INDUCTIVE REGION OF THE BUTTERWORTH–VAN DYKE RESONATOR: THE FROZEN SHUNT SUSCEPTANCE

1. Statement

A motional branch Rm, Lm, Cm in series is shunted by a capacitance C0. Define

  ωs = 1/√(Lm Cm),  Q = 1/(ωs Cm Rm),  M = 1/(ωs C0 Rm) = Q Cm/C0.

The high-Q criterion says that the terminal reactance is inductive at some frequency if and only if M > 2. At M = 2 the two zero-phase frequencies merge.

The assumption examined here is that the susceptance ωC0 of the shunt may be held at its value ωsC0 throughout the resonance. When it is dropped, the criterion becomes

  M > 2 + 1/Q.

The term 1/Q is the first correction, and the series ends with it: the inequality holds for every Q > 0. For fixed Lm, Cm and C0 it is equivalent to an upper limit on the motional resistance,

  Rm < 1/[C0(ωs + ωp)],  ωp = ωs √(1 + Cm/C0),

where the frozen shunt gives Rm < 1/(2ωsC0). To first order in Cm/C0 the correction lowers the permitted resistance by the fraction Cm/(4C0).

For the model quartz blank of section 6 the resistance limit falls from 1591.55 Ω to 1589.96 Ω.

2. Conventions and premises

Time dependence is exp(jωt), with ω > 0. Impedance is Z and admittance is Y = 1/Z. Since Im Z = −Im Y/|Y|², the reactance is inductive where Im Y < 0. Zero phase means Im Y = 0.

The four elements are positive, linear and independent of frequency. One motional branch is present. These premises are kept throughout; the frozen shunt is the one assumption that is removed.

Two dimensionless variables are used:

  s = ω/ωs,  x = X/Rm = Q(s − 1/s),

where X = ωLm − 1/(ωCm) is the motional reactance. As ω runs from zero to infinity, x increases through all real values. It is positive for s > 1.

3. Where the assumption enters

The admittance is Y = jωC0 + 1/(Rm + jX), so

  Im Y = ωC0 − X/(Rm² + X²).

For x ≤ 0 both contributions are non-negative and the first is positive, so the circuit is capacitive. An inductive region must therefore lie above ωs. For x > 0, multiply the condition Im Y < 0 by Rm and use ωC0Rm = s/M:

  s/M < x/(1 + x²),

or

  M > s(x + 1/x).  (A)

Up to this point nothing has been approximated. The assumption enters now, by setting the factor s in (A) equal to 1. The condition becomes M > x + 1/x. The right side has its minimum, 2, at x = 1. Hence some frequency satisfies the condition if and only if M > 2. The frozen zero-phase points are

  x± = [M ± √(M² − 4)]/2,

and they merge at x = 1 when M = 2.

High Q enters through the relation between s and x. Solving x = Q(s − 1/s) for the positive root gives

  s = x/(2Q) + √(1 + x²/(4Q²)) = 1 + x/(2Q) + O(1/Q²).  (B)

At fixed x, s tends to 1 as Q tends to infinity. At finite Q the point x = 1 lies above ωs, where the shunt susceptance is larger than ωsC0.

4. The first correction

Insert (B) into the right side of (A):

  s(x + 1/x) = x + 1/x + (x² + 1)/(2Q) + O(1/Q²).

The threshold for M is the minimum of this function over x > 0. The unperturbed function x + 1/x is stationary at x = 1, with second derivative 2. The perturbation moves the minimum by an amount of order 1/Q, and this displacement changes the minimum value by order 1/Q². The first-order change is therefore the perturbation evaluated at x = 1:

  (1 + 1)/(2Q) = 1/Q.

The threshold is 2 + 1/Q to this order. The sign is positive because the inductive region has to overcome a shunt susceptance larger than the frozen one.

5. Closed form and its consequences

Threshold. Let z = Q(s² − 1), which is positive above ωs. Then x = z/s, and

  s(x + 1/x) = z + s²/z = z + (1 + z/Q)/z = z + 1/z + 1/Q.

Condition (A) is thus

  M − 1/Q > z + 1/z.  (C)

The right side has minimum 2 at z = 1, and every z > 0 corresponds to a real frequency. An inductive region exists if and only if M > 2 + 1/Q. This proves the statement for every positive Q.

Zero-phase frequencies. Equality in (C) has the form of the frozen equation, with M replaced by N = M − 1/Q and x replaced by z. For N ≥ 2,

  ω± = ωs √(1 + z±/Q),  z± = [N ± √(N² − 4)]/2.

They merge at N = 2, where z = 1 and ω*² = ωs²(1 + 1/Q).

Limit on resistance. Let r = Cm/C0 and ρ = ωsC0Rm. Then M = 1/ρ and 1/Q = rρ. The criterion 1/ρ > 2 + rρ becomes rρ² + 2ρ − 1 < 0. Since ρ is positive,

  ρ < [√(1 + r) − 1]/r = 1/[1 + √(1 + r)].

With Rm = 0, zero susceptance requires ωC0X = 1. This reads (s² − 1)/r = 1, so the lossless parallel resonance is at ωp = ωs√(1 + r). The limit on ρ is therefore Rm < 1/[C0(ωs + ωp)]. Since ωp² − ωs² = 1/(LmC0), the same condition can be written as

  Rm/Lm < ωp − ωs.

The motional width Rm/Lm = ωs/Q must be smaller than the separation of the two lossless resonances. At the limit 1/Q = √(1 + r) − 1, so ω*² = ωsωp: the zero-phase frequencies merge at the geometric mean of the lossless resonances.

Expansion. For small r,

  Rm limit = [1/(2ωsC0)] [1 − r/4 + O(r²)],
  Q limit = [1 + √(1 + r)]/r = 2/r + 1/2 + O(r).

The minimum quality factor is raised by one half in the limit of small r.

6. Size of the correction for a quartz blank

Take a model AT-cut quartz blank with series resonance at ωs/(2π) = 10 MHz, used as a thickness monitor in a metal-deposition chamber. Its assumed circuit values are C0 = 5 pF, Cm = 20 fF and, before loading, Rm = 10 Ω. The numbers below belong to this model circuit.

Before loading, Q = 7.96 × 10⁴ and M = 318. The threshold for M at this Q exceeds 2 by 1/Q = 1.26 × 10⁻⁵. The circuit has an inductive region. It can be brought to the threshold in two ways.

First way: more loss. Let the deposited film add mechanical loss, modelled as a rise of Rm with Lm, Cm and C0 fixed. The two treatments then give the following limits.

Largest Rm:
  frozen shunt: 1591.55 Ω
  full circuit: 1589.96 Ω

Smallest Q:
  frozen shunt: 500.000
  full circuit: 500.500

Merging frequency, measured from the series resonance:
  frozen shunt: 10005.0 Hz
  full circuit: 9985.03 Hz

The resistance limit is lowered by 1.59 Ω. The first-order formula, Cm/(4C0) times the frozen limit, gives 1.59 Ω. As a fraction of the frozen limit the correction is 9.98 × 10⁻⁴.

The threshold for M at the full-circuit limit exceeds 2 by 0.00200. This is larger than the excess before loading because Q has fallen to its limiting value. The size of the correction at the threshold is thus set by Cm/C0, not by the quality factor of the unloaded blank.

Second way: more shunt capacitance. Keep the motional branch at its unloaded values and increase C0. The criterion QCm/C0 > 2 + 1/Q gives

  C0 < QCm/(2 + 1/Q) = QCm/2 − Cm/4 + O(Cm/Q).

The frozen limit is 796 pF, and the correction lowers it by 5.00 fF. Along this route Q stays at its unloaded value, and the fractional correction is 6.28 × 10⁻⁶.

7. A resistance between the two limits

Choose Rm halfway between the frozen and the full-circuit limit, Rm = 1590.76 Ω. Then M = 2.00100, which exceeds 2, while 2 + 1/Q = 2.00200, which exceeds M. The two criteria contradict each other.

The frozen formula places zero-phase points at x− = 0.9689 and x+ = 1.032. Converted to frequency by (B), they enclose a supposed inductive band of width 632 Hz.

The full circuit has no such band. For x > 0 its susceptance satisfies

  Im Y/(ωC0) = 1 − M/[s(x + 1/x)] ≥ 1 − M/(2 + 1/Q),

and the bound is 5.00 × 10⁻⁴, a positive number. For x ≤ 0 the ratio is at least 1. The circuit is capacitive at every frequency.

The frozen-shunt curve dips below zero between its two zero-phase points, while the full-circuit curve keeps clear of zero and has its minimum above it. Plotted against the frequency measured from the series resonance is Im Y divided by the shunt susceptance, which is ωsC0 for the frozen shunt and ωC0 for the full circuit. Both curves have Rm = 1590.76 Ω, C0 = 5 pF, Cm = 20 fF and ωs/(2π) = 10 MHz.

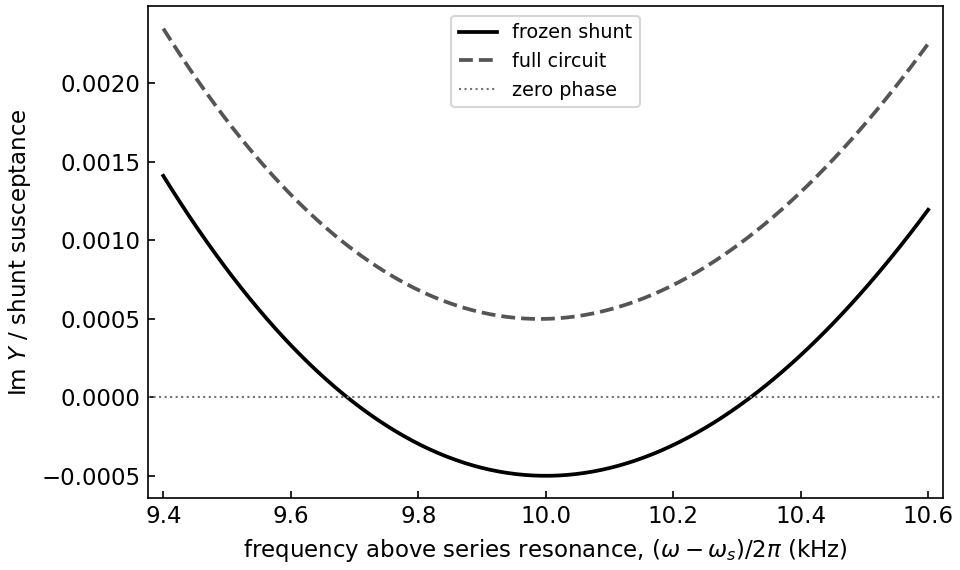

A small shift of the threshold can thus remove a band of finite width. The reason is the square root in x+ − x− = √(M² − 4): just above M = 2 the frozen width grows as 2√(M − 2), not in proportion to M − 2.

8. The frequency at which M is evaluated

The correction 1/Q belongs to the convention that M is evaluated at ωs. Define instead M(ω) = 1/(ωC0Rm) = M/s. At the merging point M = 2 + 1/Q and s² = 1 + 1/Q, so

  M(ω*)² = (2 + 1/Q)²/(1 + 1/Q) = 4 + 1/[Q(Q + 1)],

and therefore

  M(ω*) = 2 + 1/(4Q²) + O(1/Q³).

The first-order correction cancels when the shunt susceptance is taken at the merging frequency itself. At the resistance limit of the model blank, M(ω*) exceeds 2 by 9.96 × 10⁻⁷, compared with 0.00200 for M evaluated at ωs. The first-order term in the criterion is thus the change of the shunt susceptance between ωs and ω*.